\section*{How does a H\"uckel ring become a band, and why does oxidation bind a platinum stack?}

\textbf{Question.} I know the H\"uckel levels of a ring of $N$ atoms. Now I have a model stack of square-planar $\mathrm{PtH_4^{2-}}$ units, and I want the band, the density of states and the Pt--Pt bond order that come from its $d_{z^2}$ orbitals. Is there a ring small enough to solve by hand that shows the infinite-chain result? And how can \emph{removing} electrons create a bond?

\medskip
\textbf{Answer.} Six sites suffice. At each of its closed shells, the six-site ring has the bond order of the infinite chain multiplied by one constant, $\pi/3$.

\subsection*{The model}

Stack $N\ge3$ equally spaced units along $z$ and identify site $N$ with site $0$, so that the ring is a periodic boundary condition. Keep one $d_{z^2}$ orbital per Pt atom. Take these orbitals as orthonormal, with on-site energy $\alpha$ and nearest-neighbour coupling $\beta<0$, both independent of filling. The electrons are independent and in their ground state. The parent stack has two electrons in each orbital; oxidation removes $x$ per site and leaves $n=2-x$.

The orbital coefficients obey $\alpha c_m+\beta(c_{m-1}+c_{m+1})=Ec_m$. Substituting $c_m=e^{ikm}/\sqrt N$ and imposing periodicity gives
\begin{equation}
E_j=\alpha+2\beta\cos k_j,\qquad k_j=\frac{2\pi j}{N},
\end{equation}
with integer $j$ and $-\pi<k_j\le\pi$. For occupations $f_j$ between 0 and 2, define the bond order between neighbours as
\begin{equation}
p=\sum_j f_j\,\mathrm{Re}\,(c_{j,m}^*c_{j,m+1})=\frac1N\sum_j f_j\cos k_j .
\label{eq:p}
\end{equation}
Define the bond energy per atom relative to the same number of electrons in uncoupled orbitals. Then
\begin{equation}
\varepsilon=\frac1N\sum_j f_j(E_j-\alpha)=2\beta p .
\label{eq:eps}
\end{equation}

\subsection*{Six sites}

A partly filled ring has a closed shell when the orbitals $j=-J,\dots,J$ are doubly occupied and the rest are empty. It then holds $4J+2$ electrons, so the smallest ring with a closed shell at half filling ($n=1$) has $N=6$. Filling its levels from the bottom and summing Eq.~\eqref{eq:p} gives:

\begin{center}
\begin{tabular}{ccccc}
last shell filled & $E_j$ & electrons & $n$ & $p$\\
\hline
$j=0$ & $\alpha+2\beta$ & 2 & $1/3$ & $1/3$\\
$j=\pm1$ & $\alpha+\beta$ & 6 & $1$ & $2/3$\\
$j=\pm2$ & $\alpha-\beta$ & 10 & $5/3$ & $1/3$\\
$j=3$ & $\alpha-2\beta$ & 12 & $2$ & $0$
\end{tabular}
\end{center}

All four rows satisfy
\begin{equation}
p_6=\frac23\sin\frac{n\pi}{2}.
\end{equation}
The top orbital, $c_m=(-1)^m/\sqrt6$, changes sign across every link, and each electron in it contributes $-1/6$ to $p$. Emptying it ($x=1/3$) therefore raises the bond order from $0$ to $1/3$.

\subsection*{Any ring, and the limit}

The identity
\begin{equation}
2\sin\frac{\pi}{N}\cos\frac{2\pi j}{N}=\sin\frac{(2j+1)\pi}{N}-\sin\frac{(2j-1)\pi}{N}
\end{equation}
makes the closed-shell sum telescope. With $n=(4J+2)/N$,
\begin{equation}
p_N=\frac{2\sin(n\pi/2)}{N\sin(\pi/N)}
\quad\xrightarrow{\,N\to\infty\,}\quad
p_\infty=\frac2\pi\sin\frac{n\pi}{2}.
\label{eq:limit}
\end{equation}
Ring and chain thus differ by the factor $(\pi/N)/\sin(\pi/N)$, which is independent of filling. For six sites it is $\pi/3=1.047$.

\subsection*{Band and density of states}

As $N\to\infty$, the levels fill the interval $|E-\alpha|\le2|\beta|$. This band has width $4|\beta|$, which the six-site levels already span. The $k_j$ are evenly spaced and $E$ rises with $|k|$, so the fraction of levels below $E$ is
\begin{equation}
G(E)=\frac{|k|}{\pi}=\frac1\pi\arccos\frac{E-\alpha}{2\beta}.
\end{equation}
Differentiating, with $\beta<0$, gives the density of states per site and per spin inside the band:
\begin{equation}
g(E)=\frac{1}{\pi\sqrt{4\beta^2-(E-\alpha)^2}} .
\end{equation}

To compare this continuum with six discrete levels, average $(E-\alpha)^r$ over each. Odd moments vanish in both. For $r=2,4,6$ the ring gives $2\beta^2$, $6\beta^4$, $22\beta^6$, while the band average $\pi^{-1}\int_0^\pi(2\beta\cos k)^r\,dk$ gives $2\beta^2$, $6\beta^4$, $20\beta^6$. The six levels reproduce the moments of $g$ through fifth order.

The Fermi level follows from $2G(E_F)=n$, so $k_F=n\pi/2$ and $E_F=\alpha+2\beta\cos k_F$. Counting both spins,
\begin{equation}
\varepsilon_\infty=2\int_{\alpha-2|\beta|}^{E_F}(E-\alpha)\,g(E)\,dE
=\frac{4\beta}{\pi}\sin\frac{n\pi}{2}=2\beta p_\infty ,
\end{equation}
in agreement with Eqs.~\eqref{eq:eps} and \eqref{eq:limit}. At half filling this is $-4|\beta|/\pi$.

\subsection*{Numbers for the oxidised stack}

Assume $\beta=-0.8$ eV; the energies below belong to this model. The band is 3.20 eV wide, and ring and chain compare as follows:

\begin{center}
\begin{tabular}{ccccc}
$x$ & $p_6$ & $p_\infty$ & $\varepsilon_6$ (eV) & $\varepsilon_\infty$ (eV)\\
\hline
$0$ & $0$ & $0$ & $0$ & $0$\\
$1/3$ & 0.333 & 0.318 & $-0.533$ & $-0.509$\\
$1$ & 0.667 & 0.637 & $-1.07$ & $-1.02$
\end{tabular}
\end{center}

At $x=1/3$ the chain has $E_F-\alpha=\sqrt3\,|\beta|=1.39$ eV, between the ring's highest occupied and empty levels. The ring has a gap of $|\beta|$ there, whereas the chain has $g(E_F)=1/(\pi|\beta|)=0.398\ \mathrm{eV^{-1}}$ per site and spin.

In terms of the degree of oxidation,
\begin{equation}
p_\infty=\frac2\pi\sin\frac{\pi x}{2},\qquad
\frac{dp_\infty}{dx}=\cos\frac{\pi x}{2}=-\cos k_F .
\end{equation}
In the full band, bonding and antibonding contributions cancel. For $0<x<1$ the electrons are removed from antibonding states, with $\cos k_F<0$, so oxidation raises the Pt--Pt bond order. It reaches its maximum, $2/\pi$, at $x=1$, where every antibonding state is empty and every bonding state is still filled.

The bond order $p$ is plotted against the degree of oxidation $x$ for the infinite chain and for the six-site ring; both rise while antibonding states are emptied and fall beyond $x=1$, where bonding electrons are removed. By Eq.~\eqref{eq:p}, the ring follows a straight segment as each shell empties. The segments meet at the closed shells, where the ring's bond order is $\pi/3$ times the chain's.

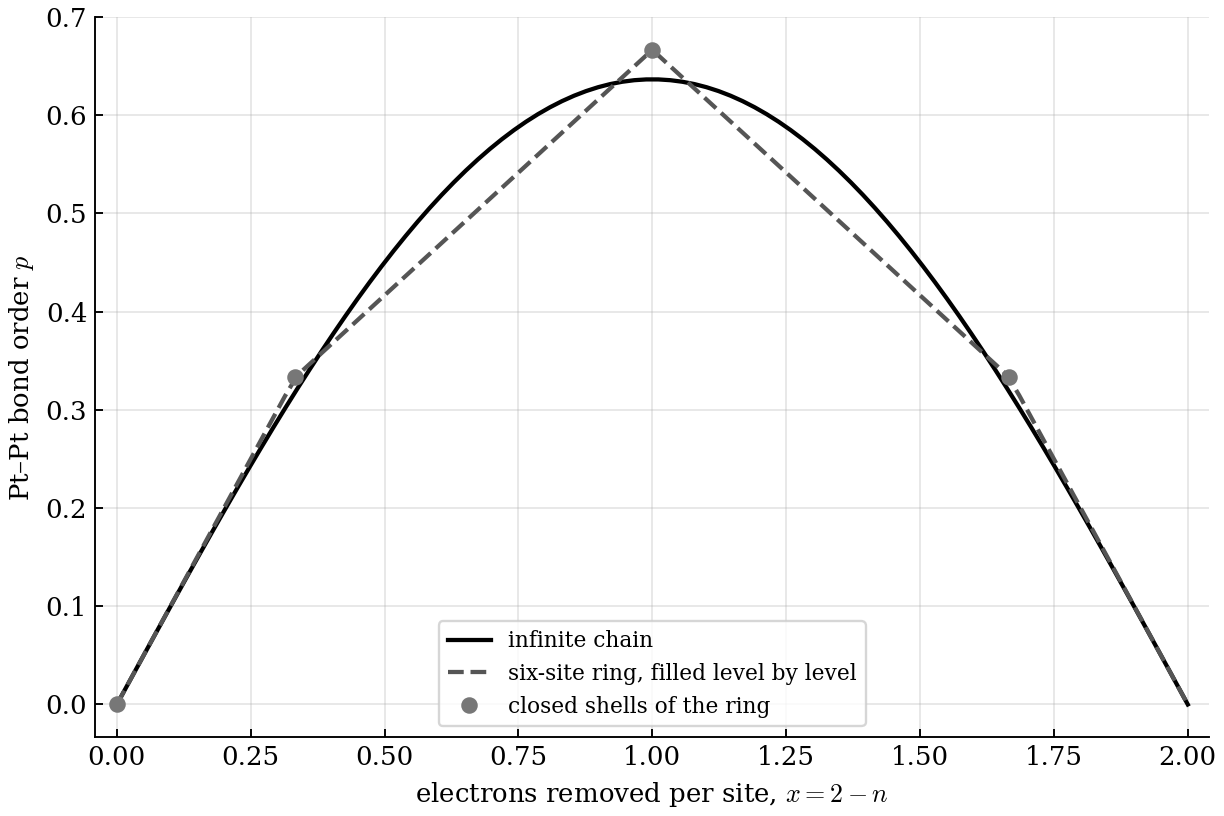

